QUESTION: How fast does a crack in a nitride film open when the polymer underneath can flow?

I have a silicon nitride film under tension on a polymer layer, held above the polymer's glass transition. The polymer sits on a rigid substrate. Suppose a long crack suddenly cuts the film but not the polymer. How does the opening depend on time, on the two thicknesses and on the viscosity? When does the simple answer stop holding, and what happens at the crack tip?

ANSWER

While the polymer flows and neighbouring cracks are not yet felt, the opening is

δ = 4 (σ/E′) √(Dt/π), with D = E′hH/η.

The tip stress intensity of a stationary semi-infinite crack grows as σ(Dt)^(1/4). Here is where both come from, and what bounds them.

1. MODEL

The film has thickness h, tension σ, Young's modulus E, Poisson ratio ν and E′ = E/(1−ν²). The layer has thickness H, viscosity η and shear modulus μ, and responds as a Maxwell liquid with relaxation time θ = η/μ. Parallel cracks a distance 2L apart form together at t = 0; L → ∞ is the single crack.

Premises: small strains, no inertia, a flat film, simple shear across the layer without pressure-driven flow, and lateral lengths much larger than h and H.

Let u(x,t) be the film displacement away from a crack at x = 0, and τ the drag of the layer on the film. Then

E′h ∂²u/∂x² = τ
(1/H) ∂u/∂t = τ/η + (1/μ) ∂τ/∂t

The crack face is stress-free, so ∂u/∂x = −σ/E′ at x = 0. Symmetry gives u = 0 at x = L. Before the crack forms, u = τ = 0.

2. DIMENSIONAL ANALYSIS

The thicknesses and the viscosity enter through D, a diffusivity, and θ. The problem is linear in σ, so

δ = (σL/E′) F(Dt/L², t/θ).

For L → ∞ and θ → 0 the one remaining length is √(Dt). Hence δ ∝ (σ/E′)√(Dt), and a stress intensity, which is stress times the root of a length, must go as σ(Dt)^(1/4).

3. SOLUTION

Take the Laplace transform in time, marked by a hat, with variable s. The film equation becomes û″ = q²û, with q² = s/[D(1+θs)]. Its solution is proportional to sinh q(L−x), and the opening δ = 2u(0,t) has the transform

δ̂ = (2σ/E′) tanh(qL)/(s q).

For L → ∞ and θ → 0 this is (2σ/E′) √D s^(−3/2). Since √t has the transform √π/(2s^(3/2)), the law at the top follows, factor 4/√π included.

For the general case use tanh(z)/z = Σ 2/(z²+bₙ²), with bₙ = (n+½)π and n = 0, 1, 2, … Define the elastic length ℓ = √(Dθ) = √(E′hH/μ). Inverting term by term gives

δ = (2σL/E′) { 1 − Σ (2/bₙ²) exp[−bₙ²Dt/(L²+bₙ²ℓ²)] / (1+bₙ²ℓ²/L²) }.

4. THREE REGIMES IN TIME, FOR ℓ ≪ L

Start, t ≪ θ. Set L → ∞ and expand δ̂ for large s:
δ ≈ (2σℓ/E′)(1 + t/(2θ)).
The layer first responds as an elastic solid.

Middle, θ ≪ t ≪ L²/D. Expand for small θs:
δ ≈ 4(σ/E′)√(Dt/π) [1 + θ/(4t)].
The neighbours' correction follows from tanh(qL) ≈ 1 − 2e^(−2qL). For θ = 0 it multiplies the law by 1 − (Dt/L²) exp(−L²/Dt), to leading order.

End, t ≫ L²/D. Keep the slowest term, n = 0:
δ ≈ (2σL/E′) { 1 − (8/π²) exp[−π²Dt/(4L²+π²ℓ²)] / (1+π²ℓ²/(4L²)) }.

Equating neighbouring leading terms gives the crossovers:

t₁ = (π/4) θ
t₂ = (π/4) L²/D

Their ratio is t₂/t₁ = L²/ℓ², so the square-root law has a window if ℓ ≪ L.

5. ONE PARAMETER AT A TIME

Hold t and everything else fixed.

• σ: δ is proportional to it, with no crossover.

• η: small η gives the end regime. Large η gives the start regime, with relative correction μt/(2η) for ℓ ≪ L.

• μ: large μ gives the purely viscous layer, with relative correction η/(4μt) while Dt ≪ L². Small μ makes ℓ ≫ L. Then tanh(z)/z ≈ 1 − z²/3 gives
δ ≈ (2σL/E′)[1 − (L²/(3ℓ²)) e^(−t/θ)].

• h, H or E′ large, or L small: again ℓ ≫ L, and the same formula holds.

• h, H or E′ small, or L large: the cracks act independently, and δ ∝ σ√(hH/E′) at any t/θ. The neighbours' factor is 1 − 2e^(−2L/ℓ) at t = 0⁺; for θ = 0 it is the one given under "Middle".

6. THE TIP

Now take one semi-infinite crack that does not advance, and let the same drag law act on both in-plane displacement components. At real s > 0 the transformed problem is an elastic sheet on springs, with its crack faces loaded by σ/s.

Moving the tip forward by a small length replaces that length of undisturbed film by fully opened crack. The energy release rate is therefore half the load times the opening far behind the tip:

Ĝ = ½ (σ/s) δ̂.

In a thin sheet Ĝ = K̂²/E. With L → ∞,

K̂ = σ √(1−ν²) D^(1/4) s^(−5/4) (1+θs)^(1/4).

Inverting for small θs gives

K ≈ [√(1−ν²)/Γ(5/4)] σ (Dt)^(1/4) [1 + θ/(16t)],

where 1/Γ(5/4) = 1.10. For large θs,

K ≈ √(1−ν²) σ √ℓ [1 + t/(4θ)].

The leading terms meet at t = Γ(5/4)⁴ θ = 0.675 θ. K here is the thickness-averaged intensity, defined at distances from the tip much larger than h and H but much smaller than the spreading length.

7. NUMBERS FOR A MODEL NITRIDE ON A MODEL POLYMER

Given: σ = 100 MPa, h = 100 nm, H = 200 nm, L = 1 mm.
Assumed: E′ = 200 GPa, ν = 0.25, η = 10⁸ Pa s, μ = 1 MPa.

The results belong to this model, not to a particular nitride or polymer:

D = 40 µm²/s
θ = 100 s
ℓ = 63.2 µm
t₁ = 78.5 s
t₂ = 1.96 × 10⁴ s

So ℓ is more than a hundred times H and less than a tenth of L, and the square-root window exists.

For how long does the square-root law describe the opening? The plot compares the full series with the bare law over time, with all the given and assumed values above held fixed. The full curve starts at the elastic opening 2σℓ/E′, comes close to the law well inside the window between t₁ and t₂, and then levels off at 2σL/E′ while the law keeps rising.

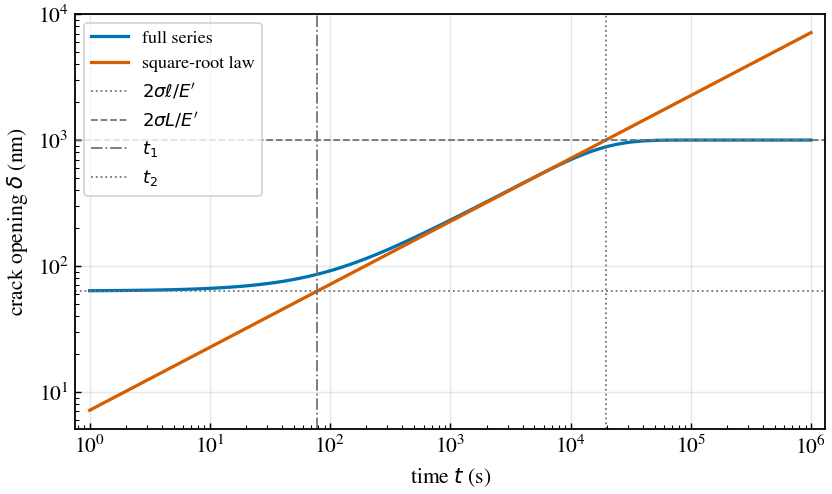

Opening from the full series, then from the regime formula with its correction:

t = 1 s: 63.56 nm; start formula 63.56 nm
t = 1000 s: 231.4 nm; middle formula 231.3 nm
t = 50000 s: 993.9 nm; end formula 993.9 nm

At t = 1000 s the bare law, without correction, gives 225.7 nm. For a single semi-infinite crack at that time, K = 1.52 MPa√m, including the θ/(16t) term. If the film's toughness is below this value, the crack has already started to advance, and the stationary-tip formula no longer applies.